# Which forces set the capture rate?

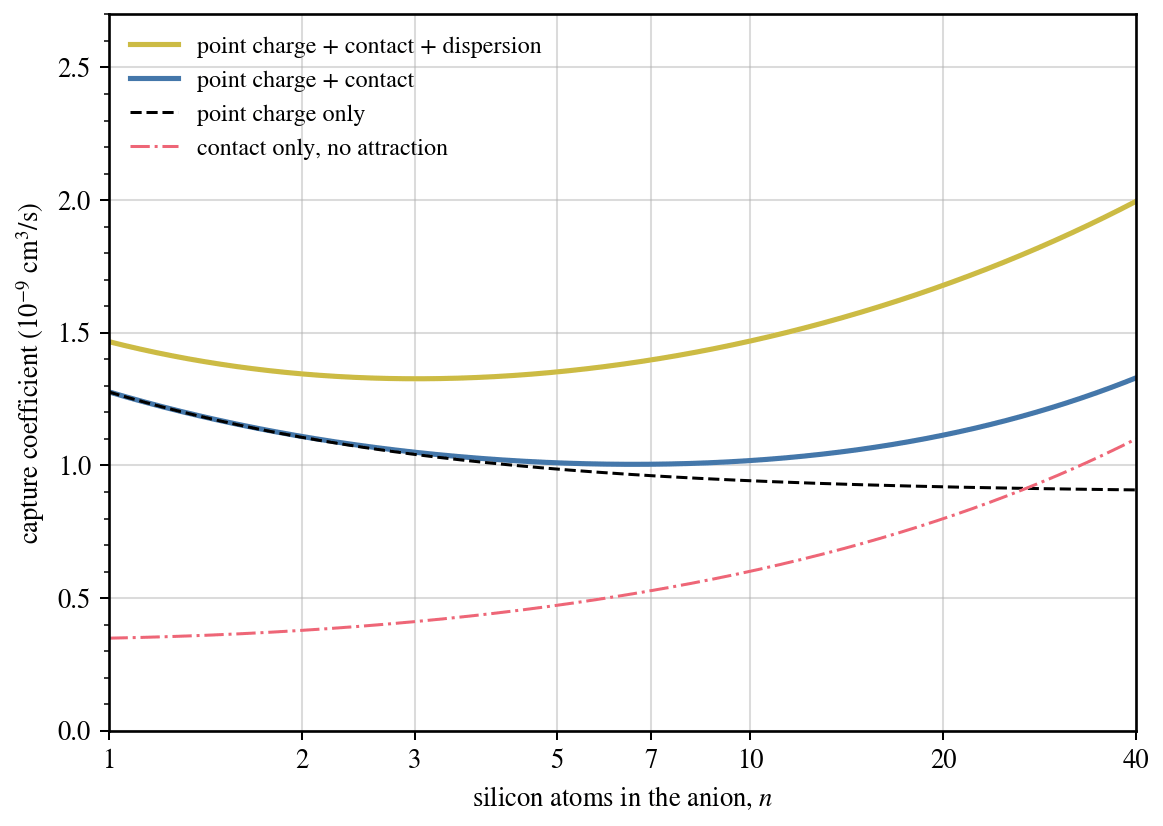

A silicon hydride anion, $\mathrm{Si}_n\mathrm{H}_{2n+1}^-$, draws in silane by polarizing it. The curves give classical estimates of the capture coefficient at 500 K, using rough cluster sizes and polarizabilities. They count captures, not reactions: growth is slower if some captured pairs separate again unchanged.

## Contact: negligible, then comparable

Up to $n=3$ the blue curve lies almost on the dashed one, although the dash-dotted curve is far from zero. Contact hardly matters here because the decision falls earlier. For $\mathrm{SiH}_3^-$ at a collision energy of $k_BT$, the centrifugal barrier stands at 5.3 Å, outside the contact distance of 3.7 Å. A pair that crosses it is already captured.

Now find the size at which the dashed and dash-dotted curves cross. Each mechanism alone gives about 0.9 there, in the units of the axis, yet the blue curve reads about 1.2, not 1.8. The coefficients do not add because the two mechanisms claim many of the same collisions. At a given energy, each captures all pairs aimed within some disk, and the smaller disk lies inside the larger. The excess over 0.9 remains because slow pairs are caught mainly by the charge, while fast ones must touch, helped by the inward bending of their paths.

## Dispersion: present from the start

The yellow curve adds the attraction between correlated charge fluctuations. It has no size threshold: at $n=1$, where contact contributes almost nothing, dispersion already raises the coefficient by

$$\frac{1.47}{1.28}-1\approx 15\%.$$

Form the same yellow-to-blue ratio at $n=20$ and $n=40$. The vertical gap widens between these sizes, but the ratio barely changes. Dispersion has become a nearly constant multiplying factor over this range, and its size shows that it can't be treated as a small correction.